Double Compton scattering in the soft-photon, low-energy limit

A photon of energy ω strikes a free electron of mass m at rest, and two photons leave: a hard one of energy ω′ and a soft one of energy ω₂. We derive the cross section for ω₂ ≪ ω ≪ m, find its correction in ω/m, average it over blackbody radiation, and evaluate it for a model of a lithium foil.

1. Conventions and premises

We use Heaviside–Lorentz units with ħ = c = 1. The electron charge is q = −e, the fine-structure constant is α = e²/4π, and the classical electron radius is rₑ = α/m. The metric is (+, −, −, −). Bold letters are three-vectors, and a dot between four-vectors is the Minkowski product.

The symbol (γa) stands for the contraction of the Dirac matrices with a four-vector a, so that

(γa)(γb) + (γb)(γa) = 2a·b.

In the Dirac representation γ⁰ = diag(1, 1, −1, −1), and the three spatial matrices 𝛄 are off-diagonal in 2 × 2 blocks. The spinors obey (γp)u(p) = m u(p) and ū(p)(γp) = m ū(p), with ūu = 2m.

The Feynman rules give i times the amplitude M. A vertex with an external photon of polarisation ε contributes −iq(γε), where ε is taken real (linear polarisation). An internal electron line of momentum ℓ contributes i[(γℓ) + m]/(ℓ² − m²). A final particle of momentum 𝐤 and energy E has the phase-space element d³k/[(2π)³2E].

The process is

electron (p) + photon (k) → electron (p′) + photon (k′) + photon (k₂),

with p = (m, 𝟎), k = ω(1, 𝐧), k′ = ω′(1, 𝐧′) and k₂ = ω₂(1, 𝐧₂), where 𝐧, 𝐧′ and 𝐧₂ are unit vectors. The polarisation vectors of the three photons are ε, ε′ and ε₂. The scattering angle θ of the hard photon is given by cos θ = 𝐧·𝐧′, and we abbreviate

κ = ω/m,  y = 1 − cos θ.

The premises are the following.

(P1) The electron is free, unpolarised and initially at rest. The incident polarisation is averaged over, and the final spin and polarisations are summed over.

(P2) The amplitude is taken in lowest order of perturbation theory, that is, from the tree diagrams of order e³.

(P3) The second photon is soft, ω₂ ≪ ω. The limit ω₂ → 0 is taken first, at fixed ω and fixed directions, and the leading term is kept.

(P4) The incident energy is low, κ ≪ 1. This limit is taken second.

2. Kinematics and the recoil velocity

In the limit (P3) the momentum k₂ drops out of the conservation law, which becomes p + k = p′ + k′. Square p′ = p + k − k′ and use p² = p′² = m² and k² = k′² = 0. This gives p·k − p·k′ = k·k′, or m(ω − ω′) = ωω′y. Hence

ρ ≡ ω′/ω = 1/(1 + κy).  (1)

The kinetic energy of the recoiling electron, in units of m, is τ = (ω − ω′)/m. Its Lorentz factor is 1 + τ, so its speed v follows from

τ = κ²yρ,  v² = 1 − 1/(1 + τ)² = τ(2 + τ)/(1 + τ)².  (2)

Since the electron starts from rest, its final velocity 𝐯 is also its change of velocity Δ𝐯. For small κ we have τ = κ²y − κ³y² + O(κ⁴) and v² = 2τ + O(τ²), so that

(Δv)² = v² = 2κ²y [1 − κy + O(κ²)].  (3)

The leading term, 2(ω/m)²(1 − cos θ), is the square of the velocity fixed by the momentum balance m𝐯 = ω(𝐧 − 𝐧′).

3. Single scattering at low energy

Single Compton scattering has two tree diagrams, with internal momenta p + k and p − k′. Their denominators are (p + k)² − m² = 2p·k = 2mω and (p − k′)² − m² = −2p·k′ = −2mω′. Two vertices and one propagator give the factor (−iq)²i = −ie². The amplitude is therefore M₀ = ū(p′)Γu(p), with

Γ = −e² { (γε′)[(γp) + (γk) + m](γε)/(2mω) − (γε)[(γp) − (γk′) + m](γε′)/(2mω′) }.  (4)

The anticommutation rule gives [(γp) + m](γa) = 2p·a − (γa)[(γp) − m] for any four-vector a, and the last bracket annihilates u(p). The same argument applies to ū(p′) from the other side. Thus

[(γp) + m](γa)u(p) = 2(p·a) u(p),
ū(p′)(γa)[(γp′) + m] = 2(p′·a) ū(p′).  (5)

Choose ε = (0, 𝛆) and ε′ = (0, 𝛆′), each transverse to its own photon. Then p·ε = p·ε′ = 0, and by (5) the terms (γp) + m in (4) drop out. With (γk) = ω(γ⁰ − 𝛄·𝐧), and likewise for k′, there remains

M₀ = −(e²/2m) ū(p′) { (γε′)(γ⁰ − 𝛄·𝐧)(γε) + (γε)(γ⁰ − 𝛄·𝐧′)(γε′) } u(p).

Now apply (P4). As κ → 0 the final spinor becomes a rest spinor. Rest spinors have vanishing lower components and satisfy γ⁰u = u. A product of three spatial Dirac matrices is off-diagonal in blocks, so the terms with 𝛄·𝐧 and 𝛄·𝐧′ vanish between rest spinors. In the other two terms γ⁰ anticommutes with (γε) and (γε′), which gives

(γε′)γ⁰(γε) + (γε)γ⁰(γε′) = −2(ε·ε′)γ⁰ = 2(𝛆·𝛆′)γ⁰.

With ūu = 2m the amplitude tends to M₀ = −2e² 𝛆·𝛆′ for unchanged electron spin, and to zero for a spin flip.

The two-body cross section in the rest frame of the target is dσ₀/dΩ = ρ²|M₀|²/(64π²m²). With ρ → 1 and e⁴ = 16π²α² it becomes rₑ²(𝛆·𝛆′)². The two transverse polarisations of a photon moving along 𝐧 obey the completeness relation

Σ εᵢεⱼ = δᵢⱼ − nᵢnⱼ,  (6)

where i and j are spatial indices. The sum of (𝛆·𝛆′)² over the polarisations of both photons is then 3 − 1 − 1 + cos²θ. The average over the incident polarisation supplies a factor 1/2, and we obtain the Thomson cross section

dσ₀/dΩ = (rₑ²/2)(1 + cos²θ),  σ_T = (8π/3)rₑ².  (7)

Let angle brackets denote the average over this distribution, whose normalised weight is (3/8)(1 + cos²θ) d(cos θ). The weight is even in cos θ, so ⟨cos θ⟩ = 0. Also ⟨cos²θ⟩ = (3/8)(2/3 + 2/5) = 2/5. Therefore

⟨y⟩ = 1,  ⟨y²⟩ = 1 + 2/5 = 7/5.  (8)

4. Factorisation of the soft photon

This section and the next use (P1) to (P3) at arbitrary κ, until (P4) is invoked again in equation (14).

Double scattering has 3! = 6 tree diagrams, one for each order in which the three photons attach to the electron line. They arise from the two diagrams of (4) by attaching the soft photon to the outgoing line, to the incoming line, or to the internal line.

(a) Outgoing line. The new propagator has momentum p′ + k₂ and denominator 2p′·k₂. The new vertex and propagator together give the factor (−iq)i = q. These two diagrams sum to

q ū(p′)(γε₂)[(γp′) + (γk₂) + m] Γ u(p)/(2p′·k₂).

The term (γk₂) is of first order in ω₂, as is the denominator, so its contribution stays finite as ω₂ → 0. The rest is reduced by the second line of (5) to

q M₀ (p′·ε₂)/(p′·k₂),

which grows as 1/ω₂.

(b) Incoming line. The new propagator has momentum p − k₂ and denominator −2p·k₂. These two diagrams sum to

q ū(p′) Γ₂ [(γp) − (γk₂) + m](γε₂)u(p)/(−2p·k₂),

where Γ₂ is formed like Γ, with the internal momenta p + k − k₂ and p − k′ − k₂. Its denominators are

2mω − 2k₂·(p + k)  and  −2mω′ − 2k₂·(p − k′).

For κ of order one or less, they differ from those of Γ by relative amounts of order ω₂/ω. In the limit (P3) we may thus replace Γ₂ by Γ in the leading term. The first line of (5) then gives

−q M₀ (p·ε₂)/(p·k₂).

(c) Internal line. Here the two propagators carry either p + k and p + k − k₂, or p − k′ and p − k′ − k₂. Their denominators tend to 2mω or to −2mω′, neither of which is zero. These two diagrams stay finite as ω₂ → 0 and add nothing to the 1/ω₂ term.

Collecting the three cases,

M = q M₀ (J·ε₂) + O(ω₂⁰),  J = p′/(p′·k₂) − p/(p·k₂).  (9)

Because J·k₂ = 1 − 1 = 0, the leading term is unchanged by the gauge transformation ε₂ → ε₂ + λk₂, for any number λ. The factor J·ε₂ contains no Dirac matrices and no hard-photon polarisations. It therefore comes outside the sums over the electron spins and over ε and ε′.

5. The emission probability

The two final photons are identical, so an integral over their whole phase space carries a factor 1/2!. That phase space contains two equal regions, in which one or the other photon is soft. Calling the soft photon k₂ selects one region and cancels the factor 1/2!.

With k₂ dropped from the conservation law, the phase space is that of single scattering times d³k₂/[(2π)³2ω₂], and the incident flux is the same. By (9) the cross section factorises into the single-scattering cross section and an emission probability:

dσ = dσ₀ dP,  dP = e² Σ (J·ε₂)² d³k₂/[(2π)³2ω₂].  (10)

The sum runs over the two polarisations of the soft photon. Take ε₂ = (0, 𝛆₂), transverse to 𝐧₂, so that p·ε₂ = 0. With p′ = E′(1, 𝐯), where E′ is the final electron energy,

J·ε₂ = −(𝐯·𝛆₂)/[ω₂(1 − 𝐯·𝐧₂)].

Let χ be the angle between 𝐯 and 𝐧₂. By (6), Σ(𝐯·𝛆₂)² = v² sin²χ. Insert d³k₂ = ω₂² dω₂ dΩ₂ and e²/[2(2π)³] = α/4π² to get

dP = (α/4π²) [v² sin²χ/(1 − v cos χ)²] dΩ₂ dω₂/ω₂.  (11)

The azimuth about 𝐯 gives 2π. In the polar integral substitute w = 1 − v cos χ, for which v² sin²χ = v² − 1 + 2w − w² and w runs from 1 − v to 1 + v:

∫ v² sin²χ/(1 − v cos χ)² d(cos χ)
= (1/v) ∫ [(v² − 1)/w² + 2/w − 1] dw
= (1/v) [−2v + 2 ln((1 + v)/(1 − v)) − 2v]
= 4 [(artanh v)/v − 1].

The probability of emission in any direction is thus

dP = (2α/π) f(v) dω₂/ω₂,  f(v) = (artanh v)/v − 1.  (12)

The series of the inverse hyperbolic tangent, valid for v < 1, gives

f(v) = v²/3 + v⁴/5 + v⁶/7 + … .  (13)

Under (P4) equation (3) shows that v is small, of order κ. The first term of (13) then yields

dP = (2α/3π)(Δv)² dω₂/ω₂,  (Δv)² = 2(ω/m)²(1 − cos θ).  (14)

6. The low-energy cross section

Multiply the Thomson cross section (7) by the probability (14):

dσ/(dΩ dω₂) = (2α/3π) rₑ² (ω/m)² (1 + cos²θ)(1 − cos θ)/ω₂.  (15)

Integrating over the direction of the hard photon amounts to multiplying σ_T by the Thomson average of (14). By (8), ⟨(Δv)²⟩ = 2κ²⟨y⟩ = 2κ². The result, under the premises (P1) to (P4), is

dσ = σ_T (4α/3π)(ω/m)² dω₂/ω₂  for ω₂ ≪ ω ≪ m.  (16)

Three consequences follow.

First, the distribution (15) vanishes in the forward direction, where the electron does not recoil. The integral of (1 + cos²θ)(1 − cos θ) over cos θ is 25/12 on the backward hemisphere and 8/3 on the whole sphere. The hard photon therefore goes backward in 25/32 of the double scatterings, against one half of the single scatterings.

Second, the energy-weighted spectrum ω₂ dσ/dω₂ is independent of ω₂, and the number spectrum integrates to a logarithm. For a window ω_a ≤ ω₂ ≤ ω_b with 0 < ω_a < ω_b ≪ ω,

σ_low = σ_T (4α/3π) κ² ln(ω_b/ω_a).  (17)

Third, the result also holds for a linearly polarised beam. The electron is unpolarised, and a rotation about the beam axis turns any linear polarisation into any other. The cross section integrated over all final directions is therefore the same for each of them, and equal to their average. This argument does not use (P4).

7. Dependence on the incident energy

Equations (10) and (12) were obtained without (P4). To drop that premise, we combine them with the tree-level cross section of (4) at arbitrary κ, which is the Klein–Nishina formula for a free, unpolarised electron at rest:

dσ₀/dΩ = (rₑ²/2) ρ² (ρ + 1/ρ − sin²θ).

Since sin²θ = y(2 − y), dΩ = 2π dy and πrₑ² = (3/8)σ_T, this reads

dσ₀ = (3/8) σ_T K(y) dy,  K(y) = ρ² [ρ + 1/ρ − y(2 − y)].  (18)

Multiply by (12), integrate over y from 0 to 2, and take out the factor (16):

dσ = σ_T (4α/3π) κ² G(κ) dω₂/ω₂,
G(κ) = [9/(16κ²)] ∫₀² K(y) f(v) dy.  (19)

Here ρ is given by (1) and v by (2). Equation (19) rests on (P1) to (P3).

To expand G, note that ρ² = 1 − 2κy + O(κ²) and ρ + 1/ρ = 2 + O(κ²). Hence

K = (1 + cos²θ)[1 − 2κy + O(κ²)].

From (3) and (13),

f = (2/3)κ²y [1 − κy + O(κ²)].

In the product the two first-order terms add to −3κy, and the numerical factors combine to (9/16)(2/3) = 3/8, the normalisation of the Thomson weight. With (8),

G(κ) = ⟨y⟩ − 3κ⟨y²⟩ + O(κ²) = 1 − (21/5)κ + O(κ²).  (20)

Thus G(0) = 1, which recovers (16), and the first relative correction to (16) is −(21/5)ω/m.

The plot below shows G(κ) from a numerical evaluation of (19), together with the first-order form (20) and the low-energy limit G = 1. The first-order form gives the initial slope, but it overestimates the reduction more and more as κ grows. At the marked value κ = 0.196, that of the lithium example in section 9, the full integral gives G = 0.516, whereas the first-order form gives only 0.18.

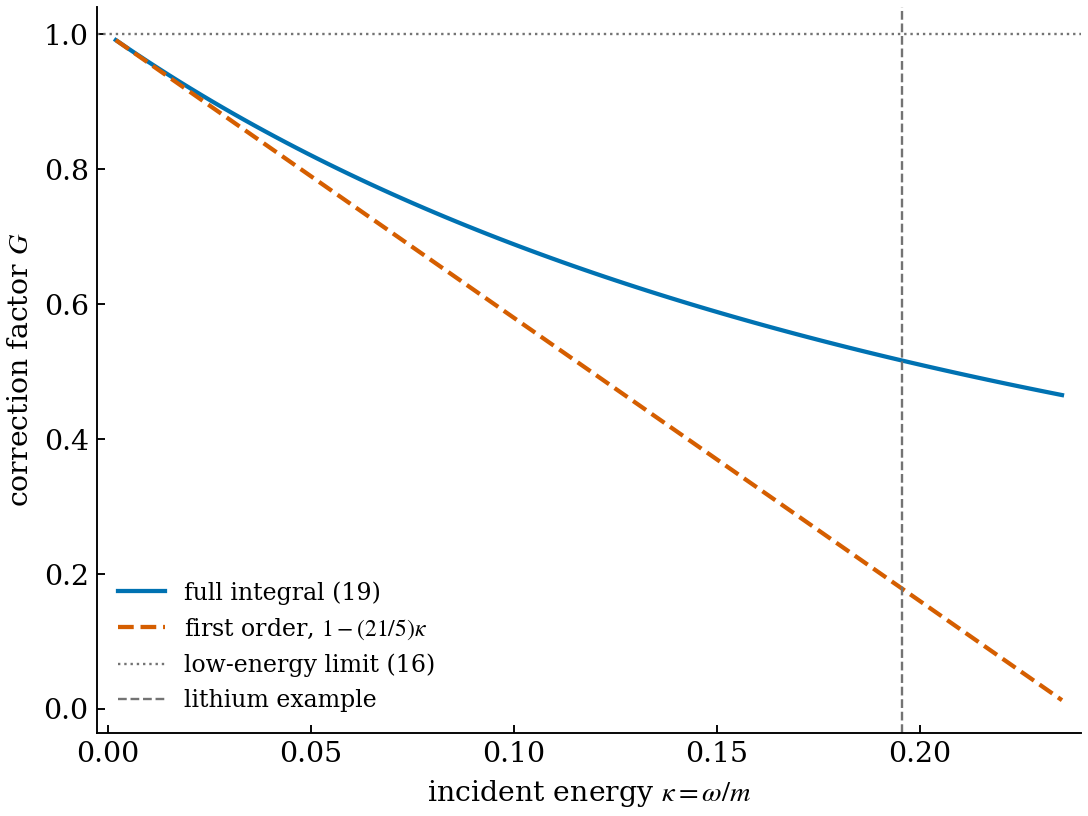

8. Average over blackbody radiation

Let electrons at rest, of number density Nₑ, be immersed in isotropic, unpolarised blackbody radiation of temperature T. Define x = ω/(k_B T), x₂ = ω₂/(k_B T) and Θ = k_B T/m, where k_B is Boltzmann's constant. We take x₂ ≪ 1 and Θ ≪ 1, so that (P3) and (P4) hold for photons with x of order one.

The occupation number of a hard mode is n = 1/(exp x − 1). Counting both polarisations, there are ω² dω/π² modes per unit volume, so the incident photons have the number density n ω² dω/π². Their speed relative to the electrons is 1.

By Bose statistics, emission into a mode that already holds n photons is enhanced by the factor 1 + n. In the limits taken, ω′ = ω, so the scattered hard photon brings the factor 1 + n at the same x as the incident one. The soft photon brings 1 + n₂, where n₂ is the occupation number of its mode, taken isotropic and unpolarised. By (16), the number of soft photons emitted in dω₂ per unit volume and time is

dR = Nₑ σ_T (4α/3π)(1 + n₂)(dω₂/ω₂) ∫ (ω/m)² n(1 + n) ω² dω/π²
= Nₑ σ_T (4α/3π)(1 + n₂)(dω₂/ω₂) (k_B T)⁵ I/(π²m²),

where

I = ∫₀^∞ x⁴ n(1 + n) dx.

The limits 0 and ∞ are justified by the form of the integrand, x⁴/[4 sinh²(x/2)]. It does not exceed x², so the range x < x₂ adds at most x₂³/3 to I. It falls as x⁴ exp(−x) at large x, so the contribution of the range x > 1/Θ tends to zero with Θ.

Differentiating n gives dn/dx = −n(1 + n). Integrate by parts; the boundary term x⁴n vanishes at both ends. Then expand n = Σ exp(−jx), with j = 1, 2, 3, …, and integrate term by term:

I = 4 ∫₀^∞ x³ n dx = 4 Σ 6/j⁴ = 24 · π⁴/90 = 4π⁴/15.  (21)

Dividing dR by the number of soft modes per unit volume, ω₂² dω₂/π², gives the rate at which emission fills one soft mode:

(dn₂/dt)_emission = (4α/3π) Nₑ σ_T Θ² I (1 + n₂)/x₂³
= (16π³α/45) Nₑ σ_T Θ² (1 + n₂)/x₂³.  (22)

9. Numerical illustration: synchrotron photons on lithium

A monochromatic, linearly polarised synchrotron beam of photon energy 100 keV delivers Φ = 10¹² photons per second to a lithium foil of thickness d = 1 mm. We seek the rate at which soft photons are produced between ω_a = 1 keV and ω_b = 3 keV.

The foil is modelled as a collection of free electrons at rest that scatter independently, three per atom, with an assumed atom density of 5 × 10²² cm⁻³. The final photon modes are taken to be empty. The results below are those of this model, whose electron density is Nₑ = 1.5 × 10²³ cm⁻³.

In ordinary units the electron rest energy is mc² = 511.0 keV and rₑ = αħ/(mc) = 2.818 × 10⁻¹³ cm, so that σ_T = 6.65 × 10⁻²⁵ cm². The two expansion parameters are

ω_b/ω = 0.030,  κ = 0.196.

The low-energy formula. The coefficient in (16) is (4α/3π)κ² = 1.19 × 10⁻⁴, and ln(ω_b/ω_a) = 1.10. Equation (17) gives, per electron,

σ_low = 8.67 × 10⁻²⁹ cm².

The energy correction. The first-order term in (20) has the magnitude (21/5)κ = 0.82, which is more than half of the leading term. We therefore evaluate the integral (19) numerically, and find

G = 0.516.

At this energy the low-energy formula is thus about twice the soft-photon cross section that keeps the full dependence on κ. The latter is

σ = G σ_low = 4.48 × 10⁻²⁹ cm².

Comparison with single scattering. Integrating (18) over y gives the Klein–Nishina cross section σ₀ = 4.93 × 10⁻²⁵ cm². The number of soft photons in the window per single scattering is σ/σ₀ = 9.09 × 10⁻⁵.

The production rate. The probability that an incident photon scatters in the foil is, to first order in the thickness, Nₑσ₀d = 0.0074, which is less than one per cent. To the same order, single scatterings occur at the rate ΦNₑσ₀d = 7.4 × 10⁹ s⁻¹, and double Compton scattering produces soft photons in the window at the rate

Φ Nₑ σ d = 6.7 × 10⁵ s⁻¹.